Particle-number projection of the BCS state

The BCS state is a superposition of components with different particle numbers. This page extracts the component with a given number N and writes its weight and energy as integrals over one angle. It then derives the effect of a finite angular mesh and the Gaussian limit, and applies the results to a model of a few trapped Li-6 atoms.

1. Premises

(a) There are finitely many pair levels k = 1, …, Ω. Each consists of two fermion modes, k↑ and k↓, with canonical anticommutation relations. Define

    b_k† = c_k↑† c_k↓†,   N̂_k = c_k↑† c_k↑ + c_k↓† c_k↓,   N̂ = Σ_k N̂_k.

These operators are bilinear in the fermion operators, so those of different levels commute. States in which each level is empty, |0⟩, or full, |1⟩ = b_k†|0⟩, therefore form a product of two-state systems with no additional signs.

(b) The Hamiltonian has level energies ε_k and a pairing strength G > 0:

    H = Σ_k ε_k N̂_k − G Σ_k,l b_k† b_l.   (1)

The double sum includes k = l. Each term conserves the particle number, so [H, N̂] = 0.

(c) The BCS state is built on the vacuum |vac⟩:

    |Φ⟩ = Π_k (u_k + v_k b_k†) |vac⟩.   (2)

The amplitudes are real and positive, with u_k² + v_k² = 1, so |Φ⟩ is normalised. They are otherwise arbitrary until section 7.

(d) Expanding the product (2) gives components with 0 to Ω pairs. The target number N is the particle number of one of these, so N is even and 0 ≤ N/2 ≤ Ω.

2. The projector

Define

    P_N = ∫ from 0 to 2π of (dφ/2π) exp[iφ(N̂ − N)].   (3)

On an eigenstate of N̂ with eigenvalue N′, the integrand is exp[iφ(N′ − N)]. Its average is 1 for N′ = N and 0 for any other integer N′. Hence P_N is the orthogonal projector on the N-particle subspace: P_N† = P_N = P_N². It is a function of N̂ and so commutes with H.

For the components of |Φ⟩, the difference N′ − N is even and the integrand has period π. Half the range then suffices:

    P_N|Φ⟩ = ∫ from 0 to π of (dφ/π) exp[iφ(N̂ − N)] |Φ⟩.   (4)

Any other interval of length π gives the same result.

The normalised projected state is P_N|Φ⟩/√w_N. Since P_N H P_N = H P_N, its weight and energy each need a single projector:

    w_N = ⟨Φ|P_N|Φ⟩,   E_N = ⟨Φ|H P_N|Φ⟩ / w_N.   (5)

Premises (c) and (d) ensure w_N > 0. By the variational principle, E_N is an upper bound on the lowest N-particle eigenvalue of H. The projectors sum to the identity, so Σ_N w_N = 1, and the unprojected energy is the average

    E_BCS = ⟨Φ|H|Φ⟩ = Σ_N w_N E_N.

3. The norm kernel

Write z = exp(2iφ). The operator exp(iφN̂) leaves an empty level unchanged and multiplies a full level, which holds two particles, by z:

    exp(iφN̂)|Φ⟩ = Π_k (u_k + v_k z b_k†) |vac⟩.   (6)

The overlap with |Φ⟩ factorises over the levels. Level k has the bra u_k⟨0| + v_k⟨1| and the ket u_k|0⟩ + v_k z|1⟩, whose product is d_k = u_k² + v_k² z. The norm kernel is therefore

    n(φ) = ⟨Φ|exp(iφN̂)|Φ⟩ = Π_k [u_k² + v_k² exp(2iφ)].   (7)

4. The energy kernel and the projected energy

Between the same bra and ket, the operators of one level have these matrix elements:

    N̂_k gives 2 v_k² z,
    b_k† b_k gives v_k² z,
    b_k† gives u_k v_k,
    b_k gives u_k v_k z.

The last two differ because b_k† acts on the empty part of the ket, whereas b_k acts on the full part, which carries z.

A level on which a term of H does not act contributes its factor d_j. Separating k = l from k ≠ l in (1), the energy kernel h(φ) = ⟨Φ|H exp(iφN̂)|Φ⟩ is

    h(φ) = z Σ_k (2ε_k − G) v_k² Π_(j≠k) d_j
           − G z Σ_(k≠l) u_k v_k u_l v_l Π_(j≠k,l) d_j.   (8)

At angles where no d_k vanishes, n(φ) can be factored out. The sum over k ≠ l is then a square minus its diagonal terms:

    h(φ) = z n(φ) [ Σ_k (2ε_k − G) v_k²/d_k − G (Σ_k u_k v_k/d_k)² + G Σ_k u_k² v_k²/d_k² ].   (9)

Inserting (4) into (5) gives the main result, with all integrals running from 0 to π:

    w_N = (1/π) ∫ dφ exp(−iNφ) n(φ),
    E_N = ∫ dφ exp(−iNφ) h(φ) / ∫ dφ exp(−iNφ) n(φ).   (10)

5. A mesh of L points

Replace the integral in (4) by the average over the L angles φ_j = πj/L, with j = 0, …, L − 1, and call the resulting operator P_N(L). It multiplies a component with N′ = N + 2r particles by

    (1/L) Σ_j q^j,   q = exp(2πi r/L).

If r is a multiple of L, then q = 1 and the factor is 1. Otherwise the geometric sum gives (1 − q^L)/[L(1 − q)], which vanishes because q^L = 1. Thus

    P_N(L)|Φ⟩ = Σ_m P_(N+2Lm)|Φ⟩,   (11)

where m runs over the integers. The mesh removes all components except those with N + 2Lm particles. Since H does not connect different particle numbers, the mesh energy is a weighted mean over the survivors:

    E_N(L) = Σ_j exp(−iNφ_j) h(φ_j) / Σ_j exp(−iNφ_j) n(φ_j)
           = Σ_m w_(N+2Lm) E_(N+2Lm) / Σ_m w_(N+2Lm).   (12)

For L = 1 nothing is removed and the result is E_BCS. No term with m ≠ 0 is left when N/2 − L < 0 and N/2 + L > Ω. The mesh therefore reproduces (10) without error if

    L > max(N/2, Ω − N/2).   (13)

6. The Gaussian limit

Inserting Σ_N P_N = 1 into (7) gives n(φ) = Σ_N w_N exp(iNφ). The kernel is thus the characteristic function of the number distribution. At φ = 0, the first two derivatives of ln n are iN̄ and −σ², where N̄ is the mean and σ² the variance of the particle number. Using dz/dφ = 2iz,

    (ln d_k)′ = 2i v_k² z/d_k,
    (ln d_k)″ = −4 u_k² v_k² z/d_k²,
    (ln d_k)‴ = −8i u_k² v_k² z (u_k² − v_k² z)/d_k³.

At φ = 0 we have z = d_k = 1, and summing over k gives

    N̄ = 2 Σ_k v_k²,   σ² = 4 Σ_k u_k² v_k².   (14)

To bound the higher terms, use

    |d_k|² = 1 − 4 u_k² v_k² sin²φ.   (15)

Because 4u_k²v_k² ≤ 1, this is at least 1/2 for |φ| ≤ π/4. Also |u_k² − v_k² z| ≤ 1, so |(ln n)‴| ≤ 4√2 σ² on that interval. Taylor's theorem bounds the remainder ρ after second order by (4√2/6) σ²|φ|³, and hence

    n(φ) = exp(iN̄φ − σ²φ²/2 + ρ),   |ρ| ≤ σ²|φ|³.   (16)

Now take a sequence of states with σ → ∞ and put φ = t/σ. At fixed t, |ρ| ≤ |t|³/σ tends to zero. Apart from the phase exp(iN̄φ), the kernel becomes a Gaussian in φ with variance 1/σ².

For the weights, take the interval |φ| ≤ π/2 in (10). There |sin φ| ≥ 2|φ|/π, and (15) with 1 − x ≤ exp(−x) gives

    |n(φ)| ≤ exp(−σ² sin²φ / 2) ≤ exp(−2t²/π²).

This bound is integrable and independent of σ. By dominated convergence, n(φ) exp(−iN̄φ) may be replaced by exp(−t²/2) and the t integral extended to the whole line. The Fourier transform of the Gaussian then yields

    w_N ≈ [2/(σ√(2π))] exp[−(N − N̄)²/(2σ²)],   (17)

with an error that vanishes faster than 1/σ. The factor 2 is the spacing of the even particle numbers.

The premise of this limit is large σ. By (14), N̄ ≥ σ²/2, so it requires many particles. Large N̄ does not by itself imply it: σ tends to zero at any fixed Ω when each v_k² approaches 0 or 1.

7. Illustration: a trapped Li-6 sample

Model the atoms as fermions with two internal states, ↑ and ↓, in an isotropic two-dimensional harmonic trap of assumed frequency ω/2π = 1 kHz. Shell s = 1, 2, … has energy sħω and contains s orbitals. A pair level combines an orbital for ↑ with its time-reversed orbital for ↓. We assume the Hamiltonian (1) within the five lowest shells, so Ω = 15. All numbers below belong to this model.

To choose the amplitudes, evaluate (9) at φ = 0:

    E_BCS = 2 Σ_k ε_k v_k² − G (Σ_k u_k v_k)² − G Σ_k v_k⁴.

We define the trial state by making the first two terms, minus μN̄, stationary, with μ a Lagrange multiplier. The energies are then evaluated with the full kernel (9). Put u_k = cos θ_k, v_k = sin θ_k, ξ_k = ε_k − μ and Δ = G Σ_k u_k v_k. Differentiating with respect to θ_k gives ξ_k sin 2θ_k = Δ cos 2θ_k. With η_k = √(ξ_k² + Δ²), the solution is

    v_k² = (1 − ξ_k/η_k)/2,   u_k v_k = Δ/(2η_k).

Equation (14) and the definition of Δ become

    N̄ = Σ_k (1 − ξ_k/η_k),   1/G = Σ_k 1/(2η_k).   (18)

Take N̄ = 12 and an assumed gap Δ = 1.0 ħω. The first equation of (18) gives μ = 3.340 ħω, and the second gives the corresponding strength G = 0.193 ħω. The number variance is σ² = 7.68, and E_BCS = 25.825 ħω.

Projecting this one state onto 6 to 20 atoms with (10) gives:

    N    w_N      Gaussian (17)   E_N/ħω
    6    0.0259   0.0276          8.901
    8    0.1037   0.1016          13.595
    10   0.2285   0.2219          19.024
    12   0.2886   0.2880          25.157
    14   0.2150   0.2219          32.011
    16   0.0991   0.1016          39.504
    18   0.0293   0.0276          47.582
    20   0.0057   0.0045          56.222

The largest difference between a listed weight and its Gaussian value is 0.0069.

Compared with the Gaussian exp(−σ²φ²/2) behind (17), the modulus of the exact kernel (7) is almost the same until well beyond the width φ = 1/σ. The figure shows both for 0 ≤ φ ≤ π/2, together with the upper bound exp(−σ² sin²φ / 2) of section 6, for the state with N̄ = 12, Δ = 1.0 ħω and σ² = 7.68. The kernel and the Gaussian part only where both are small: at φ = π/2, |n| levels off at 8.4 × 10⁻⁴, while the Gaussian has fallen to 7.7 × 10⁻⁵.

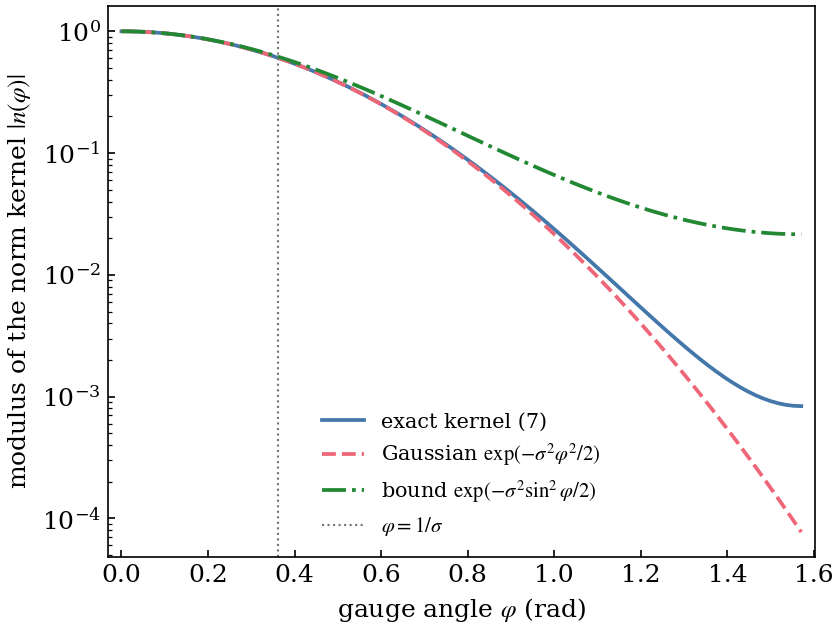

For the target N = 12, the mesh formula (12) gives:

    L   surviving numbers   [E_12(L) − E_12]/ħω
    1   0, 2, …, 30         0.668
    2   0, 4, …, 28         0.670
    3   0, 6, …, 30         0.696
    4   4, 12, 20, 28       0.370
    5   2, 12, 22           0.0846
    6   0, 12, 24           0.00986

Condition (13) is met from L = 10 on, where the mesh returns E_12 itself.

The twelve-atom component carries 28.9 % of the norm of the BCS state. Projecting onto it lowers the energy by δE = E_BCS − E_12 = 0.668 ħω, which in the assumed trap corresponds to δE/(2πħ) = 668 Hz.